# Balance condition for complete extinction in an add-drop ring

## Statement

A single-mode ring couples to an input bus through coupler 1 and to a drop bus through coupler 2. Both couplers are lossless, with amplitude self-coupling coefficients $t_1$ and $t_2$, where $0<t_1<1$ and $0<t_2<1$. One trip around the ring, couplers left out, multiplies the amplitude by $a\,e^{i\varphi}$ with $0<a\le 1$. Light enters at the input port alone.

**Balance condition.** The through port is completely dark if and only if

$$\varphi = 2\pi m \ \ (m\ \text{integer}) \qquad\text{and}\qquad t_1 = a\,t_2 .$$

**Drop power.** If the two ring arms between the couplers have equal loss, the fraction of the input power that leaves at the drop port in the dark state is

$$D_0=\frac{a\,(1-t_2^2)}{1-t_1^2}=\frac{a\,(1-t_2^2)}{1-a^2t_2^2}.$$

It equals 1 for $a=1$ and is smaller than 1 for every $a<1$.

## Conventions

Amplitudes are normalised so that their squared moduli are powers. The time factor is $e^{-i\omega t}$, so propagation over a length $L$ with propagation constant $\beta$ gives the phase $\varphi=\beta L$. For a ring of radius $R$, $L=2\pi R$.

Coupler $j$ passes the amplitude $t_j$ straight on and transfers $i\kappa_j$ to the other guide, with $\kappa_j>0$ and $t_j^2+\kappa_j^2=1$. Its power coupling is $K_j=\kappa_j^2=1-t_j^2$. There is no reflection.

The input, through and drop amplitudes are $s_{\rm in}$, $s_{\rm t}$ and $s_{\rm d}$. The ring amplitude is $u$ just after coupler 1 and $v$ on its return to coupler 1. The arm from coupler 1 to coupler 2 multiplies the amplitude by $\sqrt a\,e^{i\varphi_1}$, and the other arm by $\sqrt a\,e^{i(\varphi-\varphi_1)}$. With the abbreviation

$$g=a\,t_2\,e^{i\varphi},$$

the steady state obeys

$$s_{\rm t}=t_1s_{\rm in}+i\kappa_1v,\qquad u=i\kappa_1s_{\rm in}+t_1v,\qquad v=g\,u,\qquad s_{\rm d}=i\kappa_2\sqrt a\,e^{i\varphi_1}u .$$

The power fractions are $T=|s_{\rm t}/s_{\rm in}|^2$ and $D=|s_{\rm d}/s_{\rm in}|^2$. A propagation loss of $A$ decibels per unit length gives $a=10^{-AL/20}$; the power factor of one round trip is $a^2$.

## First derivation: sum over round trips

**Through port.** The through amplitude is the sum over all paths from input to output. The direct path contributes $t_1$. Every other path enters the ring with the factor $i\kappa_1$, makes $n\ge1$ round trips, and leaves with another factor $i\kappa_1$. Each round trip, including the straight passage of coupler 2, gives $g$. Between successive round trips the light passes coupler 1 straight on, which happens $n-1$ times. Hence

$$\frac{s_{\rm t}}{s_{\rm in}}=t_1-\kappa_1^2\,g\sum_{n=1}^{\infty}(t_1g)^{n-1}.$$

Since $|t_1g|=a\,t_1t_2<1$, the geometric series converges, and

$$\frac{s_{\rm t}}{s_{\rm in}}=t_1-\frac{\kappa_1^2g}{1-t_1g}
=\frac{t_1-(t_1^2+\kappa_1^2)\,g}{1-t_1g}
=\frac{t_1-g}{1-t_1g}.$$

Its squared modulus is

$$T=\frac{t_1^2+a^2t_2^2-2a\,t_1t_2\cos\varphi}{1+a^2t_1^2t_2^2-2a\,t_1t_2\cos\varphi}.$$

**Zero of the numerator.** The denominator $1-t_1g$ is finite and nonzero, so the port is dark exactly when $t_1=a\,t_2e^{i\varphi}$. The left side is real and positive, and so is $a\,t_2$. The phase factor must therefore be 1, which gives $\varphi=2\pi m$, and the moduli must agree, which gives $t_1=a\,t_2$.

**Drop port.** A path to the drop port enters with $i\kappa_1$, makes $n\ge0$ full round trips with the factor $(t_1g)^n$, runs through the first arm, and leaves with $i\kappa_2$. The sum is

$$\frac{s_{\rm d}}{s_{\rm in}}=-\frac{\kappa_1\kappa_2\sqrt a\,e^{i\varphi_1}}{1-t_1g},
\qquad
D=\frac{a\,(1-t_1^2)(1-t_2^2)}{|1-t_1g|^2}.$$

In the dark state $g=t_1$, so the denominator is $(1-t_1^2)^2$. One factor cancels and $D_0=a(1-t_2^2)/(1-t_1^2)$ remains.

**Bound.** With $t_1=a\,t_2$,

$$1-D_0=\frac{1-a^2t_2^2-a+a\,t_2^2}{1-t_1^2}=\frac{(1-a)(1+a\,t_2^2)}{1-t_1^2}.$$

The right side is zero for $a=1$ and positive for $a<1$.

## Second derivation: coupler run backwards, and power balance

This route sums no paths and does not need the spectrum. It starts from the dark output and asks which inputs coupler 1 must have received.

**Inputs that leave the port dark.** Coupler 1 acts as

$$\begin{pmatrix}s_{\rm t}\\u\end{pmatrix}=\begin{pmatrix}t_1&i\kappa_1\\i\kappa_1&t_1\end{pmatrix}\begin{pmatrix}s_{\rm in}\\v\end{pmatrix}.$$

The matrix is unitary because $t_1^2+\kappa_1^2=1$, so its inverse is its conjugate transpose:

$$\begin{pmatrix}s_{\rm in}\\v\end{pmatrix}=\begin{pmatrix}t_1&-i\kappa_1\\-i\kappa_1&t_1\end{pmatrix}\begin{pmatrix}s_{\rm t}\\u\end{pmatrix}.$$

Setting $s_{\rm t}=0$ gives

$$s_{\rm in}=-i\kappa_1u,\qquad v=t_1u .$$

**Necessity.** Since $s_{\rm in}\ne0$, also $u\ne0$. The ring itself demands $v=a\,t_2e^{i\varphi}u$. Comparison with $v=t_1u$ gives $t_1=a\,t_2e^{i\varphi}$, hence $\varphi=2\pi m$ and $t_1=a\,t_2$.

**Sufficiency.** If these two conditions hold, the fields $u=i s_{\rm in}/\kappa_1$, $v=t_1u$ and $s_{\rm t}=0$ satisfy both the coupler and the ring equation. No other steady state exists for the same input. The difference of two such states has zero input, so its ring amplitude $\delta u$ obeys $\delta u=t_1g\,\delta u$. Because $|t_1g|<1$, $\delta u=0$. The steady state is therefore the dark one.

**Drop power.** From $s_{\rm in}=-i\kappa_1u$ the power circulating just after coupler 1 is

$$|u|^2=\frac{|s_{\rm in}|^2}{1-t_1^2}.$$

The first arm passes the power fraction $a$, and coupler 2 extracts the fraction $1-t_2^2$ of what arrives. The product is $D_0=a(1-t_2^2)/(1-t_1^2)$.

**Bound.** The first arm loses $(1-a)|u|^2$. The second arm receives $a\,t_2^2|u|^2$ and loses the fraction $1-a$ of it. With the through port dark, all input power that is not lost in the arms leaves at the drop port, so

$$1-D_0=(1-a)(1+a\,t_2^2)\,\frac{|u|^2}{|s_{\rm in}|^2}=\frac{(1-a)(1+a\,t_2^2)}{1-t_1^2}.$$

The missing drop power is thus the power lost in the two arms, and it is positive for $a<1$.

## What each route assumes

**Shared premises.** Both routes assume linear response, one frequency, one guided mode circulating in one direction, reflection-free lossless couplers, and no light at the add port. The stated $D_0$ also needs equal loss in the two arms. The balance condition does not, because it contains the full round-trip factor $a$ alone. If the first arm passes the power fraction $p$ instead of $a$, the drop power is $p(1-t_2^2)/(1-t_1^2)$.

**Sum over round trips.** This route assumes that the input has been on long enough for all paths to overlap coherently. The partial sums show how the dark state builds up. Let the balanced, resonant ring be a pure delay, and let the input be switched on abruptly. After the light has returned $N$ times, the through amplitude relative to the input is

$$t_1-(1-t_1^2)\,t_1\sum_{n=0}^{N-1}t_1^{2n}=t_1-t_1(1-t_1^{2N})=t_1^{2N+1}.$$

The through power fraction is then $t_1^{4N+2}$, which tends to zero as $N$ grows.

**Coupler run backwards.** This route assumes a steady state from the outset and an invertible matrix for coupler 1. It gives the dark state without the response at other phases or the build-up in time.

**Role of the lossless coupler 1.** Let coupler 1 keep the form with $t_1$ and $i\kappa_1$ but have $t_1^2+\kappa_1^2<1$. The numerator in the first route is then $t_1-(t_1^2+\kappa_1^2)g$. In the second route, the inverse matrix acquires the factor $1/(t_1^2+\kappa_1^2)$. Both routes give the modified condition

$$t_1=a\,t_2\,(t_1^2+\kappa_1^2),\qquad \varphi=2\pi m .$$

## Consequences for design

**The input coupler must be the stronger one.** In terms of power couplings the balance condition reads

$$K_1=1-a^2(1-K_2)=K_2+(1-a^2)(1-K_2).$$

For $a<1$ this exceeds $K_2$. Two equal couplers with self-coupling $t$ leave on resonance the through power

$$T_{\rm eq}=\frac{t^2(1-a)^2}{(1-a\,t^2)^2}>0 .$$

**Drop power grows with the drop coupling.** Inserting $K_1$ into $D_0=aK_2/K_1$ gives

$$\frac1{D_0}=a+\frac{1-a^2}{a\,K_2}.$$

For $a<1$, $D_0$ rises with $K_2$. Since $K_2<1$, it stays below $a$. A required drop power $D_0<a$ fixes the coupling:

$$K_2=\frac{(1-a^2)\,D_0}{a\,(1-a\,D_0)}.$$

**Balance also maximises the drop power.** For every phase and every $t_1$,

$$|1-t_1g|^2-|t_1-g|^2=(1-t_1^2)(1-|g|^2).$$

Division by $|1-t_1g|^2$ turns this into

$$D=\frac{a\,(1-t_2^2)}{1-a^2t_2^2}\,(1-T).$$

The prefactor does not depend on $t_1$ or $\varphi$. At fixed $a$ and $t_2$, the largest drop power therefore belongs to $T=0$, which is the balanced, resonant ring.

**Shape of the notch.** With $a\,t_2=t_1$ the through power is

$$T(\varphi)=\frac{4t_1^2\sin^2(\varphi/2)}{K_1^2+4t_1^2\sin^2(\varphi/2)}.$$

It reaches $1/2$ where $\sin(|\varphi|/2)=K_1/(2t_1)$. The full phase width at that level is

$$\Delta\varphi=4\arcsin\frac{K_1}{2t_1},\qquad t_1\ge\sqrt2-1 .$$

The condition on $t_1$ keeps the argument of the arcsine at or below 1.

**Tolerance of the input coupler.** Let the ring be resonant, write $g_0=a\,t_2$, and allow a through power up to $\tau^2$ with $0<\tau<g_0$. The amplitude $(t_1-g_0)/(1-g_0t_1)$ increases with $t_1$, since its derivative is $(1-g_0^2)/(1-g_0t_1)^2$. The limits $\pm\tau$ are reached at $t_1=(g_0\pm\tau)/(1\pm g_0\tau)$. The allowed interval is therefore

$$\frac{(1-g_0^2)(1-\tau^2)}{(1+g_0\tau)^2}\le K_1\le\frac{(1-g_0^2)(1-\tau^2)}{(1-g_0\tau)^2}.$$

## Worked design: a silicon ring

A model silicon ring has a radius of 10 µm and a propagation loss of 3 dB/cm, both given. The loss is assumed uniform along the ring, and the couplers sit at opposite ends of a diameter, so the arms have equal loss. The circumference is 62.83 µm. The loss per round trip is 0.0188 dB, and $a=$ 0.99783.

The table compares three assumed drop couplings $K_2$. The columns $K_1$, $D_0$ and $\Delta\varphi$ describe the balanced ring; $T_{\rm eq}$ is the through power on resonance if both couplers are set to $K_2$.

| $K_2$ | $K_1$ | $D_0$ | $\Delta\varphi$ (rad) | $T_{\rm eq}$ |
|---|---|---|---|---|
| 0.01 | 0.01429 | 0.698 | 0.0288 | 0.0315 |
| 0.05 | 0.05411 | 0.922 | 0.111 | 0.00165 |
| 0.2 | 0.2035 | 0.981 | 0.457 | 9.24 × 10⁻⁵ |

A larger $K_2$ raises the drop power and widens the notch. For the middle row the self-coupling coefficients are $t_2=$ 0.97468 and $t_1=$ 0.97257. The drop port receives the fraction 0.922 of the input, an insertion loss of 0.353 dB. The remaining fraction 0.0780 is lost in the ring.

$K_1$ is varied in the plot of the through and drop power fractions on resonance, with $K_2=$ 0.05 and $a=$ 0.99783 held fixed. The through power vanishes at the balanced value $K_1=$ 0.05411, where the drop power has its maximum. On either side of balance the through power rises and the drop power falls.

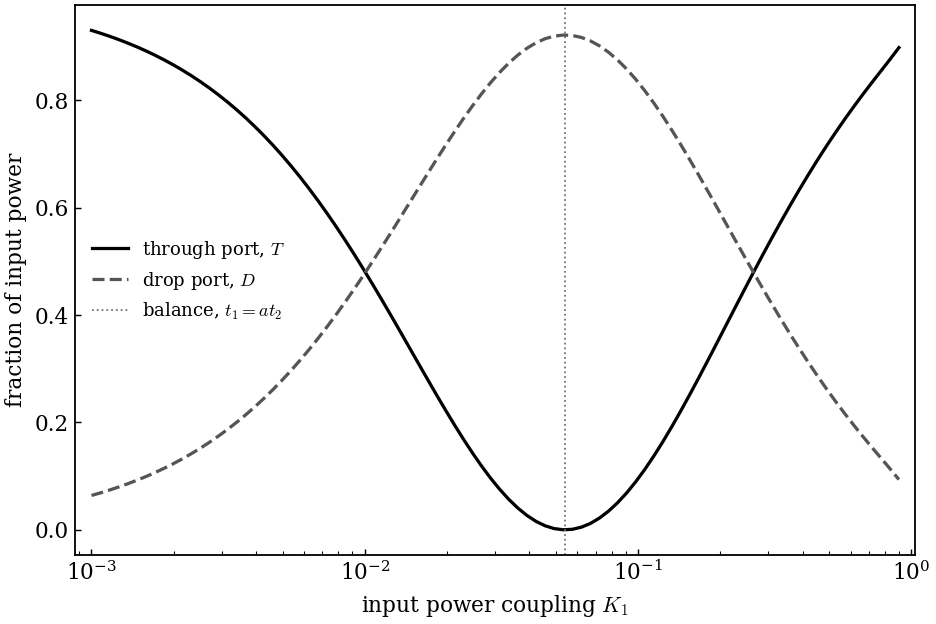

**Coupler tolerance.** Let the specification allow a through power of 0.001 of the input. On resonance and with $K_2=$ 0.05, the input coupling must lie between 0.05088 and 0.05755. Equal couplers fall below this interval and miss the specification: their through port is suppressed by 27.8 dB, while 30.0 dB is required.

**Phase tolerance.** With exact balance, solving $T(\varphi)=\tau^2$ for the phase gives

$$|\varphi|\le2\arcsin\!\left(\frac{K_1}{2t_1}\frac{\tau}{\sqrt{1-\tau^2}}\right).$$

For the same specification this is 0.00176 rad on either side of resonance.

**Build-up.** After an abrupt start the through power is $t_1^{4N+2}$. It first meets the specification after $N=$ 62 returns of the light to coupler 1.

**Design from a drop requirement.** If the drop port is to receive the fraction 0.9 of the input, the formula for $K_2$ gives 0.0383. The balance condition then sets $K_1=$ 0.0425.